## Can a stronger pump overcome two-photon absorption in a parametric amplifier?

**Question.** I have a germanium guide with one strong pump at 2800 nm. Two pump photons turn into a signal and an idler photon, but the pump also causes two-photon absorption of the signal and the idler. Suppose phase matching is perfect and there is no linear or carrier loss. Can I get net gain by pumping harder, or does the material itself set a limit?

---

**Answer.** The material sets a limit. With Kerr coefficient $n_2>0$, two-photon absorption coefficient $b>0$ and vacuum pump wavelength $\lambda$, local net gain requires

$$
\mathcal F\equiv\frac{n_2}{b\lambda}>\frac{\sqrt3}{4\pi},
$$

and the right-hand side is 0.138. The pump intensity does not enter. The derivation follows.

### Premises and conventions

- All waves share one polarisation and one transverse mode profile. The envelope $A$ is normalised so that $|A|^2$ is the power divided by the effective area.
- Fields vary as $e^{i(\beta z-\omega t)}$, and $2\omega_p=\omega_s+\omega_i$, with subscripts for pump, signal and idler.
- The third-order response is instantaneous, and the detuning $\Omega=\omega_s-\omega_p$ is small enough that one pair $n_2$, $b$ describes all three waves.
- Signal and idler are weak: terms beyond first order in them are dropped.
- Linear and carrier losses are zero at first; they are added later.

The coefficients are defined by a single wave of intensity $I$: its index changes by $n_2I$, and its intensity obeys $dI/dz=-bI^2$. Both statements are contained in

$$
\frac{dA}{dz}=i\kappa|A|^2A,\qquad \kappa=g+\frac{ib}{2},\qquad g=\frac{2\pi n_2}{\lambda},
$$

because the phase then advances at the rate $gI$, and $d|A|^2/dz=2\,\mathrm{Re}(A^*A')=-b|A|^4$.

### Step 1: equations for signal and idler

Insert the sum of the three waves into $|A|^2A=A^2A^*$. To first order in the weak waves, the part oscillating at $\omega_s$ has two contributions:

- $2|A_p|^2A_s$, since the pump factor in $A^2$ can be chosen in two ways;
- $A_p^2A_i^*$, which transfers pump photons to the signal and idler.

With $\Delta\beta=\beta_s+\beta_i-2\beta_p$ and $D(z)=\int_0^z\Delta\beta\,dz'$, the signal therefore obeys

$$
A_s'=2i\kappa|A_p|^2A_s+i\kappa A_p^2A_i^*e^{-iD}.
$$

Exchanging $s$ and $i$ gives the idler equation. The factor 2 also doubles the absorption: without the transfer term, $|A_s|^2$ would decay at the rate $2bI$, where $I=|A_p|^2$ from here on. This is the cross two-photon absorption.

### Step 2: remove the pump phase

Write $A_p=\sqrt I\,e^{i\varphi}$. The pump equation gives $\varphi'=gI$. Set

$$
A_s=u\,e^{i\theta},\qquad A_i^*=v\,e^{-i\theta},\qquad \theta=\varphi-\frac D2 .
$$

Since $\theta'=gI-\Delta\beta/2$ and $2i\kappa I=2igI-bI$, the signal equation and the complex conjugate of the idler equation become

$$
\begin{aligned}
u'&=(-bI+iq)\,u+i\kappa I\,v,\\
v'&=(-bI-iq)\,v-i\kappa^*I\,u,
\end{aligned}
\qquad q=gI+\frac{\Delta\beta}{2}.
$$

Phase matching means $q=0$, that is, $\Delta\beta=-2gI$: the linear mismatch cancels the nonlinear one.

### Step 3: the local growth rate

For fixed local coefficients, an exponential solution $e^{\mu z}$ requires

$$
(\mu+bI)^2=|\kappa|^2I^2-q^2 .
$$

At $q=0$ the larger root is

$$
\mu_+=(|\kappa|-b)I .
$$

The parametric coupling contributes $|\kappa|I$, and cross absorption subtracts $bI$. Notice that $|\kappa|$ contains $b$ too, because the two-photon response also contributes to the coupling between signal and idler. Using the definition of $g$,

$$
|\kappa|=\sqrt{g^2+\frac{b^2}{4}}=\frac b2\,r,\qquad r=\sqrt{1+(4\pi\mathcal F)^2}.
$$

The corresponding power growth rate is

$$
2\mu_+=(r-2)\,bI .
$$

Since $bI>0$, its sign is the sign of $r-2$. The condition $r>2$ gives $(4\pi\mathcal F)^2>3$, hence

$$
\boxed{\frac{n_2}{b\lambda}>\frac{\sqrt3}{4\pi}}
$$

Increasing $I$ makes the rate larger in magnitude but cannot change its sign.

### Step 4: no choice of input phases evades the bound

An eigenvalue alone does not rule out temporary growth of a superposition, so consider the combined weak-wave intensity $W=|u|^2+|v|^2$. The equations of Step 2 give

$$
W'=-2bIW+4I\,\mathrm{Re}(i\kappa u^*v).
$$

The terms with $q$ cancel. Also $\mathrm{Re}(i\kappa u^*v)\le|\kappa||u||v|$ and $2|u||v|\le W$, so

$$
W'\le2(|\kappa|-b)IW=(r-2)\,bI\,W .
$$

This holds for every mismatch and every relative phase. If $r\le2$, the combined intensity cannot increase anywhere. A signal launched without an idler then cannot leave stronger than it entered, since its output is at most $W$ at the output, which is at most its input.

The bound is attained at $q=0$ by $v=-i(\kappa^*/|\kappa|)u$. Substitution gives $u'=(|\kappa|-b)Iu$ and the same equation for $v$, so this combination keeps its form along the guide.

### Step 5: pump depletion and further losses

The pump itself obeys $I'=-bI^2$. With input intensity $I_0$ and length $L$,

$$
I(z)=\frac{I_0}{1+bI_0z},\qquad
\int_0^L bI\,dz=\ln x,\qquad x=1+bI_0L .
$$

Integrating the inequality of Step 4 yields

$$
\frac{W(L)}{W(0)}\le x^{\,r-2}.
$$

Equality holds for the combination above if $\Delta\beta(z)$ follows $-2gI(z)$, so that $q=0$ throughout.

For a signal launched alone under the same matching, the equations integrate to

$$
\frac{|u(L)|^2}{|u(0)|^2}=x^{-2}\cosh^2\!\left(\frac r2\ln x\right)
=\frac{x^{r-2}+2x^{-2}+x^{-r-2}}4 .
$$

Its initial slope is negative, because there is no idler yet. For $r>2$ the first term grows without bound as $x$ increases, so the signal eventually exceeds its input. For $r\le2$ it does not.

Now add a common intensity loss $\alpha(z)\ge0$, from linear or carrier absorption, with a carrier density that does not follow the beat at $\Omega$. A common carrier index shift cancels in the frame of Step 2, and the growth inequality becomes

$$
W'\le\left[(r-2)bI-\alpha\right]W .
$$

Extra loss therefore leaves the material condition necessary, but $r>2$ alone no longer suffices: the pump must also satisfy $(r-2)bI>\alpha$.

### Numerical illustration: a model germanium core

At 2800 nm a pump photon has energy 0.443 eV. This is below the fundamental gap of germanium, 0.66 eV at 300 K (compiled value, Wing 2021). Two pump photons together carry 0.886 eV, which exceeds the direct gap of 0.8 eV at room temperature (compiled value, Waroquiers 2013). Energy conservation thus permits two-photon transitions across the direct gap.

For the nonlinear response, take a model core with assumed coefficients $n_2=$ 10⁻¹⁷ m²/W and $b=$ 5 × 10⁻¹⁰ m/W. Then:

| Quantity | Model value |
|---|---:|
| $\mathcal F=n_2/(b\lambda)$ | 0.00714 |
| Required $\mathcal F$ | 0.138 |
| Required increase of $\mathcal F$, as a factor | 19.3 |
| Largest $b$ compatible with gain at this $n_2$ | 2.59 × 10⁻¹¹ m/W |

The model fails the test, so no pump intensity gives it net gain.

For an input pump intensity of 10⁸ W/cm² and a length of 0.1 cm, $x=$ 1.50 and $r=$ 1.004. The best possible combination of signal and idler leaves with

$$
\frac{W(L)}{W(0)}=x^{r-2},
$$

which equals 0.668. Even with ideal phase matching and no other loss, the combined signal and idler intensity falls to 66.8 % of its input. These figures belong to the model with the assumed $n_2$ and $b$. Pumping harder raises $x$ and, because $r<2$ here, lowers this fraction further.

Step 5 gives the largest possible $W(L)/W(0)=x^{r-2}$, plotted here in decibels, $10\log_{10}[W(L)/W(0)]$, against the input pump intensity for the model core and for three other values of $r$, with $b=$ 5 × 10⁻¹⁰ m/W and $L=$ 0.1 cm held fixed. Pumping harder moves every curve further from the line at 0 dB, upwards for $r>2$ and downwards for $r<2$, but none crosses it.

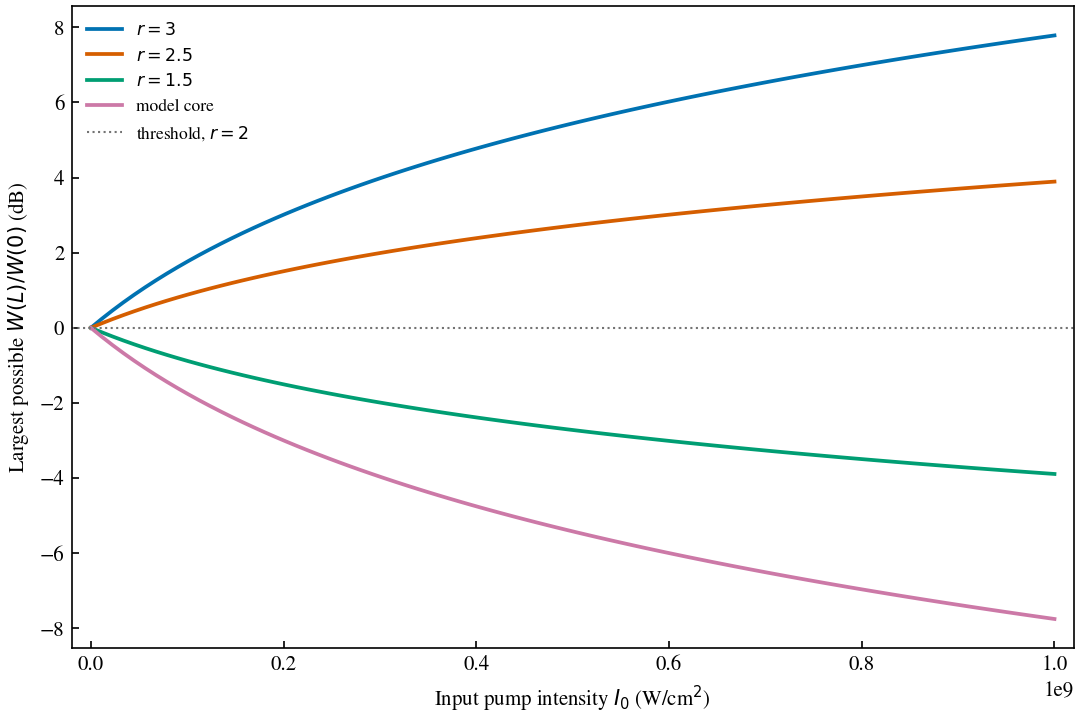

